**Statement.** Fluorine atoms reach Si(100) at constant flux $F$ and temperature. Every silicon atom that leaves first becomes a surface SiF$_2$ group. The group desorbs as SiF$_2$ with rate $k_d$ or is fluorinated to SiF$_3$ with rate $cF$. The SiF$_3$ group neither desorbs nor loses fluorine; its next fluorine atom releases SiF$_4$. In steady state, the fraction $f$ of product molecules that are SiF$_2$, and the number $\nu$ of fluorine atoms consumed per removed silicon atom, are

$$f=\frac{k_d}{k_d+cF},\qquad \nu=4-2f .$$

**On "rate".** Both $k_d$ and $cF$ are probabilities per unit time for one SiF$_2$ group. Since $F$ counts atoms per area and time, $c$ is an area.

**Why a ratio of rates.** A group formed at $t=0$ is still SiF$_2$ at time $t$ with probability $e^{-(k_d+cF)t}$. Its chance of desorbing as SiF$_2$ is therefore

$$\int_0^\infty k_d\,e^{-(k_d+cF)t}\,dt=\frac{k_d}{k_d+cF}.$$

**Why $4-2f$.** In steady state the bound fluorine is constant on average, so consumption equals the fluorine carried away: $2f+4(1-f)=4-2f$. Atoms that arrive and do not bind are not counted.

**A four-state site.** Let one site hold $n=0,1,2,3$ fluorine atoms with probability $p_n$. The uptake rates are $aF,\,aF,\,cF,\,bF$ in that order. Each departure exposes a new silicon atom with $n=0$. With $R$ the removal rate per site, the steady balances are

$$aFp_0=aFp_1=(k_d+cF)p_2=R,\qquad bFp_3=cFp_2 .$$

Normalization, $\sum_n p_n=1$, gives

$$R=\left[\frac{2}{aF}+\frac{1}{k_d+cF}+\frac{c}{b(k_d+cF)}\right]^{-1}.$$

The SiF$_2$ fraction is $k_dp_2/R=k_d/(k_d+cF)$. The fluorine uptake per removed silicon atom is

$$\frac{aF(p_0+p_1)+cFp_2+bFp_3}{R}=2+\frac{2cF}{k_d+cF}=4-2f .$$

**Numbers.** Take 300 K and an afterglow flux $F$ = 10¹⁸ cm$^{-2}$ s$^{-1}$. The model parameters are assumed: $k_d$ = 1 s$^{-1}$, $a$ = 5 × 10⁻¹⁶ cm$^2$, $c$ = 5 × 10⁻¹⁸ cm$^2$, and two alternative values of $b$. Solving the balances gives:

| $b$ (cm$^2$) | $p_2$ | $p_3$ | $R$ (s$^{-1}$) | $f$ | $\nu$ |
|---|---|---|---|---|---|
| 2 × 10⁻¹⁸ | 0.284 | 0.709 | 1.70 | 0.167 | 3.67 |
| 2 × 10⁻¹⁷ | 0.785 | 0.196 | 4.71 | 0.167 | 3.67 |

**Comparison with the general statement.** Direct substitution into the opening formulas gives $f$ = 0.167 and $\nu$ = 3.67, in agreement with both rows. The parameters $a$ and $b$ enter the removal rate and the occupations, but cancel from $f$ and $\nu$.

**Coverage is not product composition.** Among SiF$_2$ and SiF$_3$ groups, the SiF$_2$ share is

$$\frac{p_2}{p_2+p_3}=\frac{b}{b+c},$$

or 0.286 and 0.800 in the two cases. This share contains no $k_d$, so it cannot by itself determine $f$.

**What "high flux" means here.** The two exits are equally likely at $F=k_d/c$, which is 2.00 × 10¹⁷ cm$^{-2}$ s$^{-1}$ in the model; there $\nu=3$. The chosen flux lies above this value, so SiF$_4$ is the majority product. At fixed $k_d$ and $c$, $\nu$ tends to 4 as $F\to\infty$ and to 2 as $F\to0$.

The flux $F$ is varied on a logarithmic axis in the plot of $\nu$, with $k_d$ = 1 s$^{-1}$ and $c$ = 5 × 10⁻¹⁸ cm$^2$ held fixed. The curve rises smoothly from near 2, where SiF$_2$ dominates the product, to near 4, where SiF$_4$ does, and passes through 3 at the marked flux $k_d/c$.

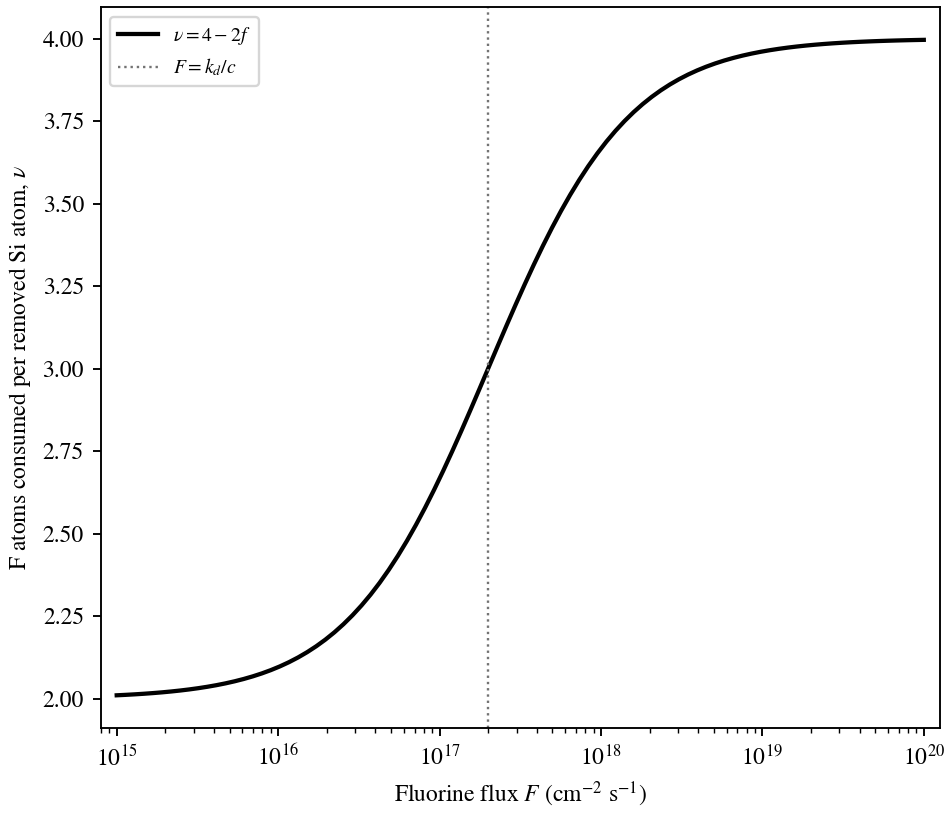

